# Best horizons at different slopes

I'm choosing time windows for a Monte Carlo simulation of electrons in a strong field. Each draw takes a random waiting time at a constant rate $M$, which must not be exceeded by the true scattering rate anywhere in the window of length $h$. The clock then advances by the waiting time or by $h$, whichever is shorter. For a rate that starts at $\lambda_0$ and rises with slope $\beta$, $M=\lambda_0+\beta h$. The best horizon $h_*$ gives the longest mean advance per draw,

$$a(h)=\frac{1-e^{-Mh}}{M}.$$

The markers come from maximizing $a$ numerically, the lines from $a'(h)=0$.

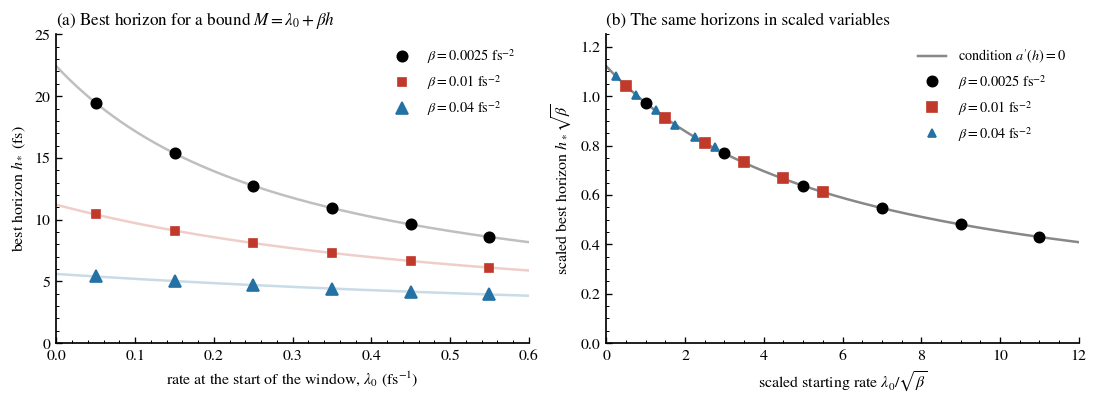

On the left edge of (a), going from black to red to blue, each fourfold increase in $\beta$ halves the horizon. On the right edge the step from black to red is only a factor of about 1.4. Where did the halving go?

Perhaps it is still there, but not along a vertical line. With $\lambda_0=0$ the only time scale is $1/\sqrt\beta$. A nonzero $\lambda_0$ is a rate too, so it should be measured in units of $\sqrt\beta$. Put $u=\lambda_0/\sqrt\beta$ and $k=h\sqrt\beta$:

$$a=\frac{1}{\sqrt\beta}\,\frac{1-e^{-k(u+k)}}{u+k}.$$

The prefactor can't move the maximum, so the best $k$ depends on $u$ alone. If $\beta$ is quadrupled, $\lambda_0$ must double before $h_*$ halves.

Quick test: the black disc at $\lambda_0=0.15$ fs$^{-1}$ is at about 15.4 fs. Red should then pass through 7.7 fs at 0.30, between two squares, and blue through 3.85 fs at 0.60, on the frame. Both do. In (b) these three places are one point, at $u=3$.

Now a slope I haven't run: $\beta=0.0225$ fs$^{-2}$, $\lambda_0=0.75$ fs$^{-1}$, beyond the range of (a). Here $\sqrt\beta=0.15$ fs$^{-1}$, so $u=5$. Take the height of the black disc there in (b) and divide by 0.15 fs$^{-1}$: a little over 4 fs.

One more thing from (b). Multiplying the two coordinates of a point cancels $\sqrt\beta$ and leaves $\lambda_0h_*$, the horizon counted in mean waiting times at the starting rate. The black disc at $u=1$ gives about 1; the last one, at $u=11$, gives $11\times0.43\approx4.7$. So at fixed slope, a higher starting rate shortens the window in femtoseconds but makes it longer in waiting times. That makes sense: the rate then rises by a smaller fraction during one wait, so a long window loosens the bound less.